# Why is the current induced by a moving charge $q\,\mathbf v\cdot\mathbf E_w$, whatever the bias and the space charge?

## Question

An electron crosses a depleted silicon layer, 1 µm thick, between two parallel plates held at a fixed voltage $V$. My notes on shot noise give the current in the lead by the Ramo–Shockley theorem, $i=q\,\mathbf v\cdot\mathbf E_w$, where the "weighting field" $\mathbf E_w$ is calculated with the ionised donors left out.

When I equate the power from the supply to the power delivered to the electron, $Vi=q\,\mathbf v\cdot\mathbf E$, I get the real field instead, and that does depend on the donors. Which is right, and which way does the current flow? I would like to see two independent derivations, and to know what each one assumes.

## Answer

The weighting field is right. Your power balance lacks one term, the rate of change of the energy stored in the field. The first derivation below uses Green's identity and needs no forces or energies. The second uses energy conservation and needs no Green's identity.

### Premises and conventions

1. **Geometry.** A region $\Omega$ is bounded by stationary perfect conductors $j=0,\dots,M$, with surfaces $S_j$, potentials $V_j$ and charges $Q_j$. Any other part of the boundary carries no normal electric flux. The unit normal $\mathbf n$ points out of $\Omega$, into the conductors.
2. **Quasi-electrostatics.** At each instant $\mathbf E=-\nabla\phi$, where $\phi$ solves the electrostatic problem for the charges and potentials at that instant.
3. **Medium.** The dielectric is rigid and linear and responds instantaneously, with a scalar permittivity $\varepsilon(\mathbf r)>0$.
4. **Charges.** A background density $\rho_f(\mathbf r)$ stays fixed. The charge $q$, sign included, is at $\mathbf r_0(t)$ and has velocity $\mathbf v=\dot{\mathbf r}_0$.

To keep its self-energy finite, I treat the moving charge as a small rigid cloud $q\,g(\mathbf r-\mathbf r_0)$ with $\int g\,d^3r=1$. An average over the cloud is written

$$\langle f\rangle=\int g(\mathbf s)\,f(\mathbf r_0+\mathbf s)\,d^3s .$$

This form shows that $\nabla_0\langle f\rangle=\langle\nabla f\rangle$, where $\nabla_0$ acts on $\mathbf r_0$. When the cloud shrinks to a point at which $f$ is continuous, $\langle f\rangle\to f(\mathbf r_0)$.

In SI units the potential and the electrode charges obey

$$\nabla\cdot(\varepsilon\nabla\phi)=-\rho_f-qg,\qquad \phi=V_j\ \text{on }S_j,\qquad Q_j=\int_{S_j}\varepsilon\,\partial_n\phi\,dS. \tag{1}$$

The current $i_k$ counts as positive when it flows **from the circuit into electrode $k$**. While the moving charge is inside $\Omega$, no charge crosses $S_k$, so charge conservation gives $i_k=dQ_k/dt$.

The **weighting potential** $\psi_k$ of electrode $k$ is defined by

$$\nabla\cdot(\varepsilon\nabla\psi_k)=0,\qquad \psi_k=\delta_{jk}\ \text{on }S_j, \tag{2}$$

with no flux through the rest of the boundary. It is the potential per volt with electrode $k$ at 1 V and the others grounded. The moving and fixed charges are removed, and the dielectric stays in place. The weighting field $\mathbf E_{w,k}=-\nabla\psi_k$ has the unit 1/m.

The theorem states that, with all electrode potentials held constant,

$$\boxed{\,i_k=q\,\mathbf v\cdot\mathbf E_{w,k}(\mathbf r_0)\,} \tag{3}$$

### Derivation 1: Green's reciprocity

Combine the real potential and the weighting potential into the vector field

$$\mathbf K=\psi_k\,\varepsilon\nabla\phi-\phi\,\varepsilon\nabla\psi_k .$$

In its divergence the two terms $\varepsilon\nabla\psi_k\cdot\nabla\phi$ cancel. Equations (1) and (2) then give

$$\nabla\cdot\mathbf K=\psi_k\nabla\cdot(\varepsilon\nabla\phi)-\phi\,\nabla\cdot(\varepsilon\nabla\psi_k)=-\psi_k\,(\rho_f+qg). \tag{4}$$

Integrate this over $\Omega$ with the divergence theorem. At an interface between two dielectrics, both potentials and both normal fluxes are continuous, so the interface contributes nothing. Any fixed interface charge is counted as a thin layer of $\rho_f$. The flux-free parts of the boundary contribute nothing either, which leaves the conductors.

On $S_j$ the potentials are the constants $\psi_k=\delta_{jk}$ and $\phi=V_j$, and they come out of the integrals:

$$\oint\mathbf K\cdot\mathbf n\,dS=Q_k-\sum_j C_{jk}V_j,\qquad C_{jk}=\int_{S_j}\varepsilon\,\partial_n\psi_k\,dS .$$

The capacitance coefficients $C_{jk}$ are fixed by the geometry and the permittivity. Equating this flux to the volume integral of the right side of (4) gives the charge on electrode $k$:

$$Q_k=\sum_jC_{jk}V_j-\int_\Omega\rho_f\,\psi_k\,d^3r-q\langle\psi_k\rangle. \tag{5}$$

The first term is constant because the potentials are held. The second is constant because the background charge does not move. The bias and the donors therefore drop out of the time derivative:

$$i_k=-q\,\mathbf v\cdot\nabla_0\langle\psi_k\rangle=q\,\mathbf v\cdot\langle\mathbf E_{w,k}\rangle .$$

Shrinking the cloud to a point gives (3).

### Derivation 2: energy conservation and a Maxwell relation

Regard the device as a system whose state is specified by $\mathbf r_0$ and the potentials $V_j$. By the uniqueness theorem of electrostatics these variables fix the field. They therefore fix the charges $Q_j$, the stored energy $W$ and the electric force on the cloud, $\mathbf F=q\langle\mathbf E\rangle$.

Change the state slowly. An external agent balances the electric force and displaces the cloud by $d\mathbf r_0$, doing work $-\mathbf F\cdot d\mathbf r_0$. Adjustable sources bring charges $dQ_j$ to the electrodes, doing work $\sum_jV_j\,dQ_j$. The conductors and the dielectric of premises 1 and 3 dissipate nothing, so

$$dW=\sum_jV_j\,dQ_j-\mathbf F\cdot d\mathbf r_0. \tag{6}$$

To make the potentials the independent variables, define $G=W-\sum_jV_jQ_j$. Its differential is

$$dG=-\sum_jQ_j\,dV_j-\mathbf F\cdot d\mathbf r_0 .$$

Hence $Q_k=-\partial G/\partial V_k$ and $\mathbf F=-\nabla_0G$. Since $G$ is a smooth function of the state, its mixed second derivatives are equal, which gives the Maxwell relation

$$\left(\nabla_0Q_k\right)_{V}=\left(\frac{\partial\mathbf F}{\partial V_k}\right)_{\mathbf r_0,\;V_{j\ne k}}. \tag{7}$$

The charge drawn onto an electrode per unit displacement thus equals the extra force on the cloud per volt applied to that electrode.

To evaluate the right side, let $\phi^{(0)}$ be the potential with all electrodes grounded and with both the cloud and the background charge present. The sum

$$\phi=\phi^{(0)}+\sum_jV_j\,\psi_j$$

satisfies the differential equation and the boundary conditions in (1), so by uniqueness it is the solution. The force is then

$$\mathbf F=\mathbf F^{(0)}(\mathbf r_0)+q\sum_jV_j\,\langle\mathbf E_{w,j}\rangle .$$

Here $\mathbf F^{(0)}=-q\langle\nabla\phi^{(0)}\rangle$ contains the force from the background charge and the image force on the cloud. It does not depend on any $V_j$, so (7) becomes

$$\nabla_0Q_k=q\,\langle\mathbf E_{w,k}\rangle .$$

By premise 2, $Q_k$ depends on the position of the charge and not on its speed. The gradient found by slow displacement therefore applies to the actual motion, whatever forces or collisions produce it. At constant potentials the chain rule gives

$$i_k=\mathbf v\cdot\nabla_0Q_k=q\,\mathbf v\cdot\langle\mathbf E_{w,k}\rangle ,$$

and shrinking the cloud gives (3) again.

### Your silicon layer, and the missing power

Put plate 0 at $z=0$ and ground it. Put plate 1 at $z=d$, at electrostatic potential $V$. The plates have area $A$, no flux leaves through the sides, and the layer has uniform permittivity $\varepsilon$ and donor charge density $eN$, with $e>0$ the elementary charge.

Equation (2) gives $\psi_1=z/d$ and $\mathbf E_{w,1}=-\hat{\mathbf z}/d$. For an electron at $z_0$, with $q=-e$ and $\mathbf v=u\hat{\mathbf z}$,

$$i_1=\frac{eu}{d}. \tag{8}$$

Conventional current flows from the circuit into the plate that the electron approaches. Since $\psi_0=1-z/d$, the other plate has $i_0=-i_1$.

To check this directly, spread $q$ into a sheet at $z_0$. The plate charges are unchanged, because averaging (1) over the area gives the same one-dimensional problem for any lateral distribution. With $\theta$ the unit step, Gauss's law and $\int_0^dE_z\,dz=-V$ give

$$E_z=-\frac Vd+\frac{eN(2z-d)}{2\varepsilon}+\frac{q}{\varepsilon A}\left[\theta(z-z_0)-1+\frac{z_0}{d}\right].$$

The charge on plate 1 is

$$Q_1=-\varepsilon AE_z(d)=\frac{\varepsilon AV}{d}-\frac{eNAd}{2}-\frac{qz_0}{d},$$

and its time derivative reproduces (8). The force on the sheet is $q$ times the mean of the fields on its two sides, and the stored energy is $\tfrac12\varepsilon A\int_0^d E_z^2\,dz$:

$$F_z=-\frac{qV}{d}+\left(\frac{qeN}{2\varepsilon}+\frac{q^2}{2\varepsilon Ad}\right)(2z_0-d),$$

$$W=\frac{\varepsilon AV^2}{2d}+\frac{e^2N^2Ad^3}{24\varepsilon}+\left(\frac{qeN}{2\varepsilon}+\frac{q^2}{2\varepsilon Ad}\right)z_0(d-z_0).$$

According to (6), the full power balance is

$$Vi_1=F_zu+\frac{dW}{dt}=-\frac{qVu}{d}.$$

The donor and image terms in $F_zu$ cancel against $dW/dt$. The work done by those two forces comes out of the stored energy, and this is the term you dropped.

For numbers, take $d$ = 1 µm, $V$ = 3 V and a relative permittivity of 11.7 (the static value for silicon at 300 K, as compiled by the Ioffe Institute). As model parameters, assume $N$ = 1 × 10¹⁵ cm⁻³ and a constant drift speed $u$ = 1 × 10⁵ m/s.

Without the electron's own contribution, the field in this model falls in magnitude from 37.7 kV/cm at plate 0 to 22.3 kV/cm at plate 1. It drives the electron toward plate 1 throughout the layer. Your balance would give a current falling from 20.2 nA to 11.9 nA. Equation (8) gives a constant 16.0 nA, lasting for the transit time $\tau=d/u$ = 10 ps.

The area of this pulse is $e$. When the electron reaches plate 1, it has induced a charge $+e$ there, which it then cancels. Its arrival therefore adds no further pulse in the lead.

The flat pulse of (8) and the sloping current from your balance cross only at mid-transit, where the donors' field vanishes. Both are plotted against time for $V$ = 3 V and for $V$ = 9 V, with $d$, $N$ and $u$ held at the values above. The slope that comes from dropping $dW/dt$ is proportional to $N/V$, whereas at a given drift speed (8) is the same at either bias.

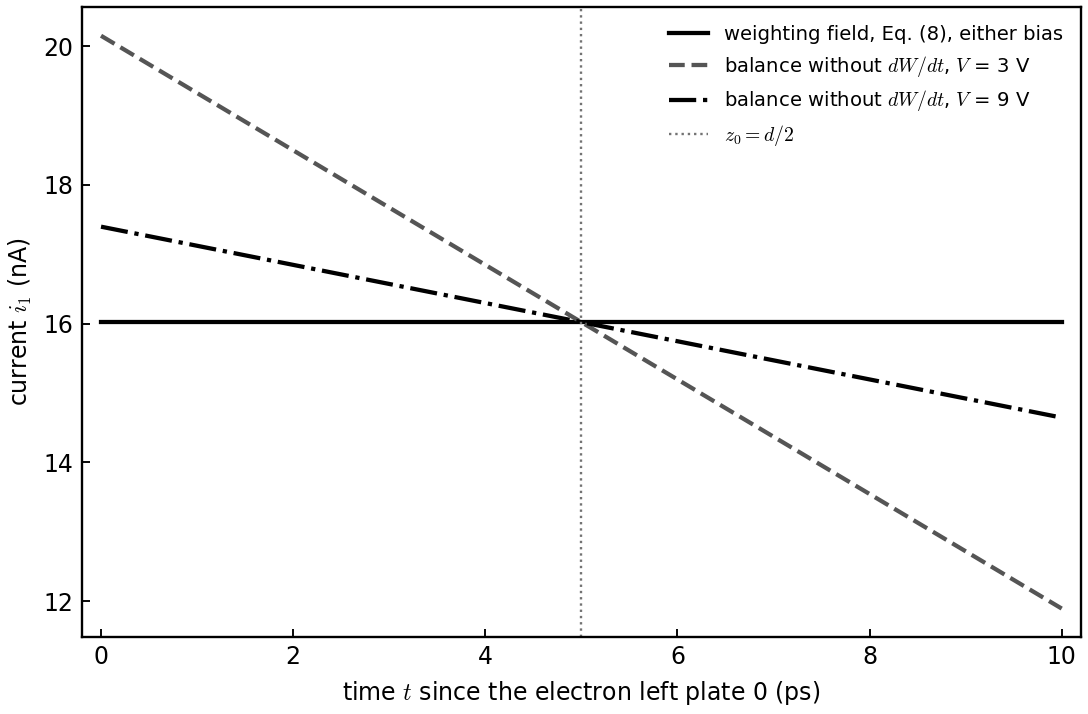

Suppose now that electrons enter as a Poisson process with mean current $\bar I$, and that each follows the same motion. Their pulses add, because (5) is linear in the charge density. Carson's theorem for a Poisson train of identical pulses gives the one-sided noise spectrum

$$S_i(f)=\frac{2\bar I}{e}\left|\int_0^\tau\frac e\tau\,e^{-2\pi\mathrm i ft}\,dt\right|^2=2e\bar I\left(\frac{\sin\pi f\tau}{\pi f\tau}\right)^2 ,$$

where the $e$ carrying the exponent is the base of natural logarithms. For $\bar I$ = 0.1 mA the low-frequency value $2e\bar I$ is 3.20 × 10⁻²³ A²/Hz. The spectrum falls to half of this at $\pi f\tau$ = 1.39, which is 44.3 GHz in the model.

### What each route assumes

**Both routes** use equipotential electrodes, a quasi-electrostatic field, a fixed geometry and a fixed background charge. Neither uses an equation of motion for the carrier. The bias and the doping can therefore affect (3) through $\mathbf v$ and the path, while $\mathbf E_{w,k}$ is independent of them. Both hold all the electrode potentials constant. If the potentials vary, differentiating (5) adds $\sum_jC_{jk}\,dV_j/dt$ to the current.

**The reciprocity route needs linearity from its first step**, since the cancellation in (4) requires the same $\varepsilon$ in the real problem and the weighting problem. It does not use the absence of loss, and (4) contains no complex conjugation. For a linear dielectric with a complex permittivity $\varepsilon(\mathbf r,\omega)$, the same steps therefore apply to each Fourier component, with $\psi_k$ solving (2) at that frequency. At constant potentials and $\omega\ne0$ they give

$$\tilde Q_k(\omega)=-\int_\Omega\tilde\rho(\mathbf r,\omega)\,\psi_k(\mathbf r,\omega)\,d^3r ,$$

where $\tilde\rho$ is the Fourier transform of the moving charge density.

**The energy route needs the force law and a stored energy that is a smooth function of the state**, which excludes dielectric loss and hysteresis. It yields the gradient of $Q_k$ and leaves the constant terms of (5) undetermined. Linearity enters after (7), in the superposition of potentials. For a nonlinear, lossless dielectric whose state is fixed by $\mathbf r_0$ and the $V_j$, relation (7) still holds and gives

$$i_k=q\,\mathbf v\cdot\frac{\partial\langle\mathbf E\rangle}{\partial V_k},$$

with the derivative taken at the operating bias and with all charges in place. For a linear dielectric this derivative is $\langle\mathbf E_{w,k}\rangle$, and the formula reduces to (3).